# Why do two delayed phase modulators remove the carrier in one direction and leave it intact in the other?

**Question.** Two equal phase modulators sit one behind the other in an indium phosphide waveguide. Both are driven by sinusoidal voltages at 2 GHz, a quarter period out of step, and light needs a quarter period to travel from one to the other. Each modulator alone gives a peak phase $m$, whichever way the light travels.

How can the pair cancel for one direction and add up to $2m$ for the other? Why a quarter period? How much light is left at the carrier frequency in the backward direction, and what is the smallest $m$ for which none is left? I would like every step, including the finite length of the electrodes, and numbers for a design.

---

**Answer.** Each modulator treats the two directions alike, but the light meets the two drives in a different order. With the quarter-period delay, the two phase contributions are opposite for forward light and equal for backward light. The fraction of backward power left at the carrier frequency is

$$P_b=J_0^2(2m),$$

and its first zero lies at $m_\star=j/2$ = 1.202 rad, where $j$ is the first positive zero of the Bessel function $J_0$. The derivation follows.

## 1. Premises and conventions

1. The waveguide carries a single mode, without loss or reflection. Its group velocity $v=c/n_g$ is the same for the carrier and all sidebands, and in both directions.
2. The optical field is the real part of $A(z,t)\,e^{i(\pm\beta_0 z-\omega_0 t)}$, with the upper sign for forward light (towards $+z$) and the lower for backward light. The envelope $A$ varies slowly on the scale of an optical period and an optical wavelength.
3. Each electrode has length $\ell$, and its voltage is uniform along that length at every instant. The voltage changes the optical phase in proportion to itself and leaves the amplitude unchanged. A constant voltage $V$ gives the phase $\pi V/V_\pi$ in either direction, which defines $V_\pi$.
4. Modulator 1 is centred at $z=-L/2$ and modulator 2 at $z=+L/2$, with $L>\ell$. Their voltages are
$$V_1(t)=V_0\cos\Omega t,\qquad V_2(t)=V_0\cos(\Omega t+\varphi),\qquad \Omega=2\pi f .$$
5. The light entering from either end is monochromatic at $\omega_0$, unless stated otherwise.

The centre-to-centre delay is $\tau=L/v$, and $\theta=\Omega\tau$ is the same delay expressed as an angle of the drive. I keep $\theta$ and $\varphi$ free at first, so that the quarter period comes out as a result.

## 2. The phase collected along a ray

Let $q(z,t)$ be the phase added per unit length. By premise 3 it equals $\pi V_k(t)/(V_\pi\ell)$ inside electrode $k$ and zero elsewhere. The envelope then obeys

$$\left(\pm\frac{\partial}{\partial z}+\frac1v\frac{\partial}{\partial t}\right)A=i\,q(z,t)\,A .$$

Follow a point that moves with the light, $dz/dt=\pm v$. Along its path the left side is $(1/v)\,dA/dt$, so

$$\frac{dA}{dt}=i\,v\,q\,A
\quad\Longrightarrow\quad
A_{\rm out}=A_{\rm in}\,e^{i\Phi},\qquad \Phi=\int v\,q\,dt .$$

The magnitude of $A$ is conserved. What remains is to add up the phase $\Phi$ for each direction, using the voltage present at the moment when the light passes.

**One electrode.** Let the light pass the centre of an electrode at time $t_c$. Forward light is at the distance $\zeta$ beyond the centre at time $t_c+\zeta/v$. With $\zeta=\ell u$ and $a=\Omega\ell/v$, the phase collected in an electrode with drive phase $\varphi$ is

$$\frac{\pi V_0}{V_\pi}\int_{-1/2}^{1/2}\cos(\Omega t_c+\varphi+a u)\,du .$$

Expand the cosine of the sum. The part with $\sin(au)$ is odd and integrates to zero, and the part with $\cos(au)$ gives $\sin(a/2)/(a/2)$. Hence the collected phase is

$$m\cos(\Omega t_c+\varphi),\qquad
m=\frac{\pi V_0}{V_\pi}\,\frac{\sin(a/2)}{a/2}. \tag{1}$$

For backward light the sign of $au$ is reversed. The integration range is symmetric, so the result is the same. A finite electrode therefore acts like a point modulator at its centre, with the depth $m$ of equation (1) in both directions. From here on, $m$ means this depth, and I take it as positive.

## 3. Adding the two modulators

Label each piece of light by the time $t_0$ at which it passes the midpoint $z=0$.

**Forward.** The light passes modulator 1 at $t_0-\tau/2$ and modulator 2 at $t_0+\tau/2$. By equation (1),

$$\Phi_f=m\cos\!\left(\Omega t_0-\tfrac{\theta}{2}\right)+m\cos\!\left(\Omega t_0+\tfrac{\theta}{2}+\varphi\right).$$

The identity $\cos\alpha+\cos\beta=2\cos\frac{\alpha+\beta}{2}\cos\frac{\alpha-\beta}{2}$ turns this into

$$\Phi_f=2m\cos\!\left(\frac{\theta+\varphi}{2}\right)\cos\!\left(\Omega t_0+\frac{\varphi}{2}\right). \tag{2}$$

**Backward.** The light passes modulator 2 at $t_0-\tau/2$ and modulator 1 at $t_0+\tau/2$:

$$\Phi_b=m\cos\!\left(\Omega t_0+\tfrac{\theta}{2}\right)+m\cos\!\left(\Omega t_0-\tfrac{\theta}{2}+\varphi\right)$$

$$\phantom{\Phi_b}=2m\cos\!\left(\frac{\theta-\varphi}{2}\right)\cos\!\left(\Omega t_0+\frac{\varphi}{2}\right). \tag{3}$$

Reversing the light replaces $\theta+\varphi$ by $\theta-\varphi$. With $2\cos^2\frac{\alpha}{2}=1+\cos\alpha$, the squared depths, backward minus forward, differ by

$$4m^2\left[\cos^2\!\left(\frac{\theta-\varphi}{2}\right)-\cos^2\!\left(\frac{\theta+\varphi}{2}\right)\right]=4m^2\sin\theta\,\sin\varphi .$$

The magnitudes of the two depths therefore differ exactly when $\sin\theta\,\sin\varphi\neq0$.

**Why a quarter period?** We ask for two things at once:

- No forward modulation: $\cos\frac{\theta+\varphi}{2}=0$, so $\theta+\varphi=(2k+1)\pi$.
- Full backward modulation: $\left|\cos\frac{\theta-\varphi}{2}\right|=1$, so $\theta-\varphi=2l\pi$.

Here $k$ and $l$ are integers. Half the sum and half the difference of these conditions give

$$\theta=\frac{\pi}{2}+(k+l)\pi,\qquad \varphi=\frac{\pi}{2}+(k-l)\pi .$$

The smallest positive delay is $\theta=\pi/2$, that is

$$\tau=\frac{1}{4f},\qquad L=\frac{c}{4fn_g}. \tag{4}$$

It requires $k+l=0$, hence $\varphi=\pi/2+2k\pi$, which is the same drive as $\varphi=\pi/2$. Modulator 2 must lead modulator 1 by a quarter period. Insert these values into (2) and (3):

$$\boxed{\;\Phi_f=0,\qquad \Phi_b=2m\cos\!\left(\Omega t_0+\frac{\pi}{4}\right)\;}\tag{5}$$

In words: forward light reaches modulator 2 a quarter period after modulator 1, and that drive is another quarter period ahead. The two quarters make half a period, so the phases are opposite. Backward light reaches modulator 1 a quarter period after modulator 2, and that drive is a quarter period behind. The two quarters compensate, so the phases are equal.

With $\varphi=-\pi/2$ and the same delay, (2) and (3) give forward depth $2m$ and backward depth zero. Changing the sign of the drive phase exchanges the two directions.

## 4. How much carrier is left?

Forward light has $\Phi_f=0$ at every $t_0$. Its envelope leaves unchanged apart from the delay, and its carrier power fraction is $P_f=1$.

Backward light leaves with a phase that oscillates with amplitude $Z=2m$. The output time differs from $t_0$ by a constant, which does not affect the average over a period. The component at $\omega_0$ is the time average of the envelope. With $x=\Omega t_0+\pi/4$, its amplitude relative to the input is

$$C_0=\frac{1}{2\pi}\int_0^{2\pi}e^{iZ\cos x}\,dx .$$

Expand the exponential in powers of $iZ\cos x$. The series converges uniformly in $x$, so it may be averaged term by term. Odd powers of the cosine average to zero. For the even powers, write $\cos x=(e^{ix}+e^{-ix})/2$. The constant term of $\cos^{2k}x$ is the middle binomial term, so

$$\frac{1}{2\pi}\int_0^{2\pi}\cos^{2k}x\,dx=\frac{(2k)!}{4^k(k!)^2}.$$

The factors $(2k)!$ cancel, and

$$C_0=\sum_{k=0}^{\infty}\frac{(iZ)^{2k}}{(2k)!}\,\frac{(2k)!}{4^k(k!)^2}
=\sum_{k=0}^{\infty}\frac{(-1)^k}{(k!)^2}\left(\frac{Z}{2}\right)^{2k}=J_0(Z).$$

Power is proportional to the squared magnitude of the amplitude. The carrier fraction in the backward direction is therefore

$$\boxed{\;P_b=J_0^2(2m)\;}\tag{6}$$

## 5. Where is the first zero?

Put $y=Z^2/4=m^2$ and write the series as

$$F(y)=\sum_{k=0}^\infty\frac{(-1)^k y^k}{(k!)^2}=1-y+\frac{y^2}{4}-\frac{y^3}{36}+\dots$$

I show that $F$ has one zero between $y=0$ and $y=2$.

**It falls throughout this interval.** Differentiation gives

$$F'(y)=-\left(1-\frac{y}{2}+\frac{y^2}{12}-\frac{y^3}{144}+\dots\right).$$

In the bracket, the magnitudes of successive terms have the ratio $y/[(k+1)(k+2)]$, with $k=0,1,2,\dots$. For $0\le y\le2$ this is at most 1, and for $k\ge1$ it is less than 1. Group the terms in pairs. The first pair, $1-y/2$, is not negative, and every later pair is positive for $y>0$. At $y=0$ the bracket equals 1. Thus $F'<0$ on the whole interval.

**It changes sign.** At the lower end, $F(0)=1$. At the upper end,

$$F(2)=1-2+1-\frac{2}{9}+\frac{1}{36}-\dots$$

The first three terms add to zero. The rest alternate in sign with decreasing magnitude and begin with a negative term, so $F(2)<0$.

A continuous, strictly decreasing function that changes sign has one zero. Numerical solution of $J_0(Z)=0$ in this interval gives $j$ = 2.4048, and so

$$m_\star=\frac{j}{2}, \tag{7}$$

which is 1.202 rad. This is the smallest depth per modulator that empties the backward carrier.

The depth $m$ per modulator is varied in the figure, which shows the carrier fractions in both directions with the delay and the drive phase held at $\theta=\varphi=\pi/2$. The forward carrier stays whole at every depth, while the backward carrier falls to zero at $m_\star$. At larger depths a small part of it returns before it vanishes again.

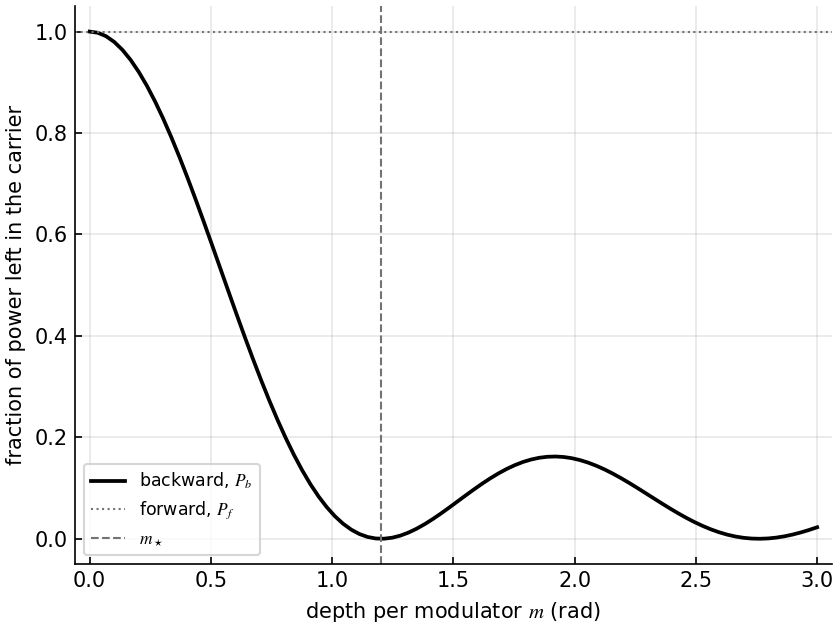

## 6. Where does the backward light go?

Phase modulation conserves the power, so the missing carrier power must be in sidebands. The Fourier expansion of the phase factor is the Jacobi–Anger series

$$e^{iZ\cos x}=\sum_{n=-\infty}^{\infty}i^nJ_n(Z)\,e^{inx}.$$

The two sidebands at $\omega_0\pm n\Omega$ each carry the fraction $J_n^2(Z)$, because $J_{-n}^2=J_n^2$. The left side has magnitude 1, so Parseval's theorem gives

$$J_0^2(Z)+2\sum_{n=1}^{\infty}J_n^2(Z)=1 .$$

Two consequences follow.

- **A filter completes the isolator.** The total transmitted power is the same in both directions. Place an ideal filter beyond modulator 1, where the backward light leaves, that passes $\omega_0$ and blocks every $\omega_0\pm n\Omega$ with $n\ge1$. It turns (6) into a difference in transmitted power.
- **The null belongs to backward light at $\omega_0$.** Suppose that the backward input is instead at $\omega_0+p\Omega$, with $p$ an integer. Multiplying it by the series above produces a component at $\omega_0$ with power fraction $J_p^2(2m)$. For $p=1$ at $m=m_\star$ this is not zero: $J_1(j)=-J_0'(j)$, and section 5 showed that the slope there is negative. Filtering the backward input to $\omega_0$ before it reaches the modulators removes this contribution.

## 7. Errors in depth and delay

Let the drive phase stay at $\varphi=\pi/2$, while the delay angle is $\theta=\pi/2+\delta$ with $|\delta|<\pi$. Both depths remain equal to $m$. Equations (2) and (3) give the magnitudes of the total depths:

$$Z_f=2m\left|\sin\frac{\delta}{2}\right|,\qquad
Z_b=2m\cos\frac{\delta}{2}. \tag{8}$$

The average of section 4 applies to either direction, so $P_f=J_0^2(Z_f)$ and $P_b=J_0^2(Z_b)$. I define the carrier isolation in decibels as

$$I=10\log_{10}\frac{P_f}{P_b}. \tag{9}$$

Now write $m=m_\star(1+\varepsilon)$. For small errors, $\cos(\delta/2)\approx1-\delta^2/8$, and thus

$$Z_b\approx j\left(1+\varepsilon-\frac{\delta^2}{8}\right).$$

Expand $J_0$ about its zero with $J_0'=-J_1$:

$$P_b\approx\left[j\,J_1(j)\right]^2\left(\varepsilon-\frac{\delta^2}{8}\right)^2. \tag{10}$$

A depth error enters the remaining amplitude linearly, while a delay error enters it quadratically. A delay error can also be compensated by the drive. Equation (8) gives $Z_b=j$ when

$$m=\frac{m_\star}{\cos(\delta/2)} .$$

The backward carrier then vanishes again, and the forward carrier is $J_0^2\!\left(j\tan\frac{\delta}{2}\right)$. The delay error is then paid for in the forward direction.

## 8. Numbers for a model at 2 GHz

Take a model pair of indium phosphide phase modulators that satisfies the premises. I assume a group index $n_g$ = 3.7, an electrode length $\ell$ = 2 mm and a half-wave voltage $V_\pi$ = 5 V. The results below are those of this model.

**Delay line.** Equation (4) gives $\tau$ = 125 ps and a centre-to-centre path of $L$ = 10.1 mm. This exceeds the electrode length, as premise 4 requires.

**Drive.** The transit angle of one electrode is $a=\Omega\ell n_g/c$ = 0.310 rad, which makes the factor $\sin(a/2)/(a/2)$ equal to 0.9960. Solving (1) for the voltage at the null,

$$V_0=\frac{m_\star V_\pi}{\pi}\,\frac{a/2}{\sin(a/2)},$$

gives a peak voltage of 1.92 V on each electrode.

**Spectrum at the null.** The backward power is distributed as follows, with the two sidebands of each order added together.

| Component | Fraction of the backward power |
|---|---|
| carrier, $\omega_0$ | 0 |
| $\omega_0\pm\Omega$ | 0.539 |
| $\omega_0\pm2\Omega$ | 0.373 |
| $\omega_0\pm3\Omega$ | 0.0792 |
| all higher orders | 0.0089 |

**Isolation with errors.** Assume that both depths are too large by a relative error $\varepsilon$ = 0.01, and that the path is too long by a relative error $\eta$ = 0.02. Since $\theta$ is proportional to the path, $\delta=\pi\eta/2$ = 0.0314 rad. From (8), the total depths are $Z_f$ = 0.0382 rad and $Z_b$ = 2.429 rad. The carrier fractions are

- forward: $P_f$ = 0.99927,
- backward: $P_b$ = 1.50 × 10⁻⁴.

The expansion (10) gives 1.52 × 10⁻⁴ for the backward fraction, within 2 percent of the value from the Bessel function. By (9), the carrier isolation of this model with both errors present is **38.2 dB**.